\section*{Question: how much Ga must go down on AlAs before the alloy starts?}

I am planning a layer of GaAs-rich AlGaAs on AlAs, followed by AlAs again. The Ga fraction should jump from 0 to $x_0$ within a single monolayer, stay there, and drop back to 0 just as sharply.

I describe segregation with the constant-$R$ model: whenever a layer forms, a fraction $R$ of the available Ga floats up onto its surface and the rest is locked in. If I open the Ga shutter at the moment the alloy starts, the first layer therefore gets $(1-R)x_0$ instead of $x_0$, and the next layers are short of Ga too.

I would like to cure this with a Ga prelayer on the AlAs. My guess for the dose is $x_0R$, because that is what the first layer loses. Is that right? And what do I have to do at the closing interface?

\section*{Answer}

The guess is too small. The dose that makes the opening interface abrupt is
\begin{equation}
D=\frac{x_0R}{1-R}
\label{eq:D}
\end{equation}
monolayers of Ga, and the same amount has to be taken off the surface before the closing AlAs starts. Below are two derivations. The first keeps a balance of the floating Ga. The second follows single atoms and then asks which supply produces a given profile.

\subsection*{Conventions}

\begin{itemize}
\item $x$ is the Ga fraction of the cation sites, so the alloy is Al$_{1-x}$Ga$_x$As. One monolayer (ML) of Ga is one Ga atom per cation site of a layer parallel to the surface.
\item Layers are counted from the opening interface. The last AlAs layer is $n=0$, and the alloy occupies $n=1,\dots,N$.
\item $f_n$ is the Ga supplied while layer $n$ forms, and $S_n$ is the Ga floating on the surface once layer $n$ is complete, both in ML.
\item $0\le R<1$, and $R^0=1$ also for $R=0$.
\item The prelayer is put down after layer 0 is complete and before layer 1 begins. During that pause no Ga is locked into the AlAs and none desorbs, so the whole dose is still afloat when layer 1 begins: $S_0=D$.
\item Al does not float. While layer $n$ forms, $1-x_n$ ML of Al are supplied, so that each layer is filled.
\end{itemize}

\subsection*{Derivation 1: balance of the floating Ga}

While layer $n$ forms, the available Ga consists of what was already floating and what arrives, $S_{n-1}+f_n$. The model divides this pool into a locked part and a floating part:
\begin{equation}
x_n=(1-R)\,(S_{n-1}+f_n),\qquad S_n=R\,(S_{n-1}+f_n).
\label{eq:balance}
\end{equation}
The two parts add up to the pool, so no Ga is lost.

In the alloy the Ga supply is constant, $f_n=x_0$. The second relation then reads $S_n=RS_{n-1}+Rx_0$. Applying it $n$ times to a starting value $S_0$ gives
\begin{equation}
S_n=R^nS_0+x_0\,(R+R^2+\dots+R^n)
=R^nS_0+\frac{x_0R\,(1-R^n)}{1-R}.
\label{eq:Sn}
\end{equation}
Now put $S_{n-1}$ from this formula into the first relation of (\ref{eq:balance}):
\begin{equation}
x_n=(1-R)R^{n-1}S_0+x_0\,(R-R^n)+x_0\,(1-R).
\end{equation}
The terms $x_0R$ cancel, and what remains can be sorted into the wanted value and an error:
\begin{equation}
x_n=x_0+R^{n-1}\left[(1-R)S_0-Rx_0\right].
\label{eq:xn}
\end{equation}

The bracket does not depend on $n$. For $n=1$ its prefactor is 1, so the first layer has the right composition if and only if the bracket vanishes. Once it vanishes, every later layer is right as well. The condition is
\begin{equation}
(1-R)S_0=Rx_0
\quad\Longleftrightarrow\quad
S_0=\frac{x_0R}{1-R}=D ,
\end{equation}
which is (\ref{eq:D}). One number repairs the entire transient because the transient has a single cause: the floating population starts at the wrong value.

\paragraph{Where the guess goes wrong.} With $S_0=x_0R$, equation (\ref{eq:xn}) gives
\begin{equation}
x_n=x_0+R^{n-1}\left[x_0R-x_0R^2-x_0R\right]=x_0\,(1-R^{n+1}).
\label{eq:guess}
\end{equation}
Without a prelayer the result is $x_n=x_0(1-R^n)$. Your dose thus moves the profile forward by one layer and leaves its shape as it was. The reason is that the prelayer is subject to segregation itself: the first layer locks in a fraction $1-R$ of it, not all of it. A dose $x_0(R+R^2)$ moves the profile by two layers, and so on. The sum of the whole geometric series is $D$.

\paragraph{The closing interface.} Dividing the two relations in (\ref{eq:balance}) by each other eliminates the pool:
\begin{equation}
S_n=\frac{R}{1-R}\,x_n .
\label{eq:slave}
\end{equation}
This holds for any supply $f_n$. The composition of the layer just completed fixes the amount of Ga floating on it. If layer $N$ has the composition $x_0$, then $S_N=D$, however the Ga shutter was operated during the growth. Closing the shutter early therefore cannot give a full last layer and a clean surface at the same time.

Suppose an amount $Q$ is removed after layer $N$, with $0\le Q\le D$, and AlAs is then grown with $f_n=0$. The balance gives, for $j=1,2,\dots$,
\begin{equation}
x_{N+j}=(1-R)R^{j-1}(D-Q).
\label{eq:tail}
\end{equation}
The first AlAs layer is free of Ga if and only if $Q=D$, and then all the following layers are free of it too. If nothing is removed, $Q=0$, the tail is $x_{N+j}=x_0R^j$.

The equality of the two doses depends on the prelayer. Without it, (\ref{eq:Sn}) leaves $S_N=D(1-R^N)$ on the surface, and this smaller amount is what would have to be removed.

\subsection*{Derivation 2: follow one atom, then invert}

This route does not use the balance, and it does not presuppose that a prelayer is the right remedy. It starts from the fate of a single Ga atom and determines the supply that a prescribed profile requires.

\paragraph{Fate of one atom.} Let a Ga atom be available for the first time when layer $m$ forms. Each layer that forms locks it in with probability $1-R$ and lets it float with probability $R$, whatever happened before. To end up in layer $m+k$, the atom must float $k$ times and then be locked in:
\begin{equation}
p_k=(1-R)R^k,\qquad k=0,1,2,\dots
\label{eq:pk}
\end{equation}
These probabilities add up to 1, so each atom is locked in eventually.

\paragraph{From supply to profile.} Let $u_m$ be the net amount of Ga that is added to the surface population for layer $m$. It includes the regular flux and any dose given just before the layer forms. A negative contribution means removal. Removed atoms no longer reach the layers in which they would have been locked. Since the future of a floating atom does not depend on how long it has been afloat, their missing contributions follow the same $p_k$ with a minus sign. The mean composition is therefore
\begin{equation}
x_n=\sum_{m=1}^{n}(1-R)R^{n-m}u_m .
\label{eq:conv}
\end{equation}
This is a convolution, and generating functions turn it into a product. Define
\begin{equation}
X(z)=\sum_{n\ge1}x_nz^n,\qquad U(z)=\sum_{n\ge1}u_nz^n .
\end{equation}
The series $\sum_k p_kz^k$ is geometric and equals $(1-R)/(1-Rz)$ for $|z|<1$. Hence
\begin{equation}
X(z)=\frac{1-R}{1-Rz}\,U(z).
\end{equation}

\paragraph{From profile to supply.} Solving for $U$ requires no more than a multiplication:
\begin{equation}
U(z)=\frac{1-Rz}{1-R}\,X(z)
\quad\Longrightarrow\quad
u_n=\frac{x_n-R\,x_{n-1}}{1-R},\qquad x_0^{\mathrm{(layer\;0)}}=0 .
\label{eq:inverse}
\end{equation}
The label in the last term marks the composition of the AlAs layer $n=0$, as distinct from the target $x_0$ of the alloy. Each profile thus belongs to exactly one supply sequence.

The wanted profile is a box: $x_n=x_0$ for $1\le n\le N$ and zero in all other layers. Its generating function is
\begin{equation}
X(z)=x_0\,(z+z^2+\dots+z^N)=x_0\,\frac{z-z^{N+1}}{1-z}.
\end{equation}
Equation (\ref{eq:inverse}) then gives the required supply layer by layer:
\begin{equation}
u_1=\frac{x_0}{1-R},\qquad
u_2=\dots=u_N=x_0,\qquad
u_{N+1}=-\frac{x_0R}{1-R},
\label{eq:u}
\end{equation}
and $u_n=0$ from layer $N+2$ onwards.

The regular alloy flux delivers $x_0$ in each of the layers 1 to $N$. Subtract it from (\ref{eq:u}). In layer 1 there remains
\begin{equation}
\frac{x_0}{1-R}-x_0=\frac{x_0R}{1-R}=D ,
\end{equation}
in layers 2 to $N$ nothing remains, and in layer $N+1$ there remains $-D$. The box profile itself demands one additional dose at the opening and one equal removal at the closing.

\paragraph{Is there enough Ga to remove?} An atom that became available with layer $m$ is still afloat after layer $N$ with probability $R^{N-m+1}$. Adding up the supply (\ref{eq:u}) gives the floating amount
\begin{equation}
\frac{x_0}{1-R}R^N+x_0\sum_{m=2}^{N}R^{N-m+1}
=\frac{x_0R^N+x_0\,(R-R^N)}{1-R}=D .
\end{equation}
The removal takes exactly what is there, and the surface is left without Ga.

\paragraph{A reading of the dose.} The mean number of layers by which an atom is carried upward is
\begin{equation}
\langle k\rangle=\sum_{k\ge0}k\,(1-R)R^k=\frac{R}{1-R}.
\end{equation}
So $D=x_0\langle k\rangle$: the supply per layer times the mean number of layers an atom stays afloat. The prelayer replaces the floating atoms that an alloy of infinite thickness below the interface would have passed on.

\subsection*{What each route assumes}

Both routes use the conventions above: Ga is neither lost nor locked in during the pause, and the Al supply fills each layer. They differ in the rest.

\paragraph{Derivation 1} assumes that a fixed fraction of the \emph{pool} floats. It says nothing about individual atoms, which may move independently or in groups. It also takes the form of the remedy as given, a dose followed by constant flux, and shows that one dose works within that form.

Because it proceeds layer by layer, it shows where the constancy of $R$ enters. Let layer $n$ have its own value $R_n$. A composition $x_0$ in layers $n-1$ and $n$ then requires
\begin{equation}
f_n=x_0+x_0\left(\frac{R_n}{1-R_n}-\frac{R_{n-1}}{1-R_{n-1}}\right).
\label{eq:Rn}
\end{equation}
With constant flux the interface is abrupt if $R$ is the same in all alloy layers. The value of $R$ in the AlAs on either side does not matter: the lower AlAs carries no Ga, and the upper AlAs starts with a clean surface.

\paragraph{Derivation 2} assumes that each \emph{atom} floats with the same probability $R$ at each layer, irrespective of its time afloat and of the number of other Ga atoms. The composition is then a mean value, and since means add, the atoms need not be statistically independent. The generating function also needs one value of $R$ for all layers that Ga can reach. In return, the route assumes no form for the remedy. It shows that among all supply sequences, (\ref{eq:u}) is the one that yields the box.

Neither route limits the floating population. If you add the premise that it must fit into one cation layer, $D\le1$, then $x_0R\le1-R$, and this means
\begin{equation}
R\le\frac{1}{1+x_0}.
\label{eq:cap}
\end{equation}

\subsection*{Numbers for a model run}

Take a target Ga fraction $x_0=0.8$ and an assumed $R=0.45$. The value of $R$ is a parameter of this model run, so the doses below belong to the model. Equation (\ref{eq:D}) gives
\begin{equation}
D=0.655\ \mathrm{ML}.
\end{equation}
Your guess $x_0R$ would be 0.360 ML. The bound (\ref{eq:cap}) is $R\le 0.556$, so the dose fits into one cation layer. The Ga fractions of the first five alloy layers follow from (\ref{eq:xn}):

\begin{center}
\begin{tabular}{cccc}
\hline
layer $n$ & no prelayer & dose $x_0R$ & dose $D$\\
\hline
1 & 0.440 & 0.638 & 0.800\\
2 & 0.638 & 0.727 & 0.800\\
3 & 0.727 & 0.767 & 0.800\\
4 & 0.767 & 0.785 & 0.800\\
5 & 0.785 & 0.793 & 0.800\\
\hline
\end{tabular}
\end{center}

The third column is the second one moved up by a row, as (\ref{eq:guess}) says. Without a prelayer, the relative deficit $R^n$ first drops below 1 percent in layer 6. In the second and third columns the Al supply has to follow $1-x_n$ to fill the layers. With the dose $D$ it is constant at $1-x_0$, so both alloy fluxes can stay fixed from the first layer on.

How does the shortfall of your guess depend on $R$? The plot shows the required dose $D$ and the guess $x_0R$ against $R$, with the target held at $x_0=0.8$. The two nearly agree at small $R$, but $D$ then rises ever more steeply above the straight line of the guess and reaches one full cation layer at $R=0.556$.

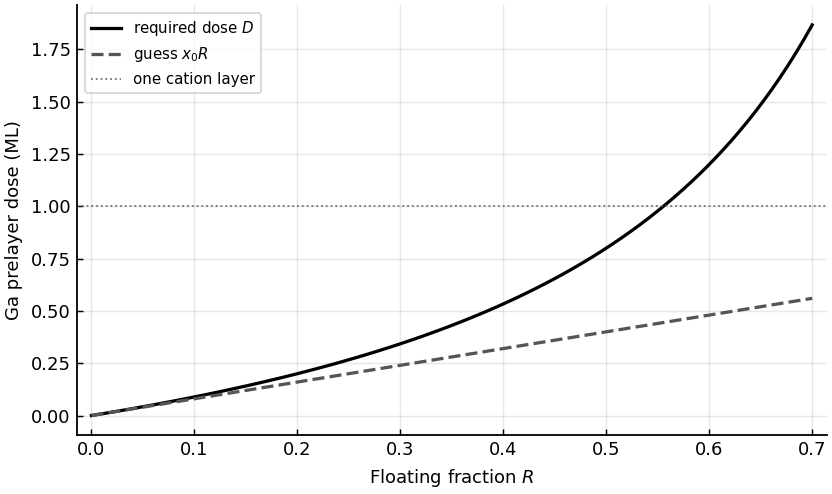

\paragraph{Shutter time.} Let one alloy layer take a time $\tau$. The Ga flux is then $x_0/\tau$, and if the same flux delivers the prelayer, the Ga shutter must be open for
\begin{equation}
t=\frac{D}{x_0/\tau}=\frac{R}{1-R}\,\tau
\end{equation}
with the Al shutter closed. The target composition has dropped out. For $\tau=2$ s the prelayer takes 1.64 s.

\paragraph{A wrong value of $R$.} Suppose the dose is calculated with $R'$ while the surface follows $R$. Inserting $S_0=x_0R'/(1-R')$ into (\ref{eq:xn}) gives
\begin{equation}
x_n-x_0=x_0\,R^{n-1}\,\frac{R'-R}{1-R'} .
\end{equation}
If $R'$ is too small, the first layers lack Ga; if it is too large, they have too much. With an assumed $R'=0.4$ the first layer of the model run reaches 0.733 instead of 0.8, compared with 0.440 without any prelayer. The error then shrinks by the factor $R$ from each layer to the next.

\paragraph{Order of operations.}
\begin{enumerate}
\item Complete the last AlAs layer and close the Al shutter.
\item Deposit $D=0.655$ ML of Ga.
\item Grow the $N$ alloy layers with constant supplies of $x_0$ ML of Ga and $1-x_0$ ML of Al per layer.
\item Stop both fluxes and remove $D=0.655$ ML of Ga from the surface.
\item Continue with AlAs.
\end{enumerate}
The Ga account closes: $D+Nx_0$ is supplied, $D$ is removed, and $Nx_0$ is in the alloy, with $x_0$ in each of its $N$ layers.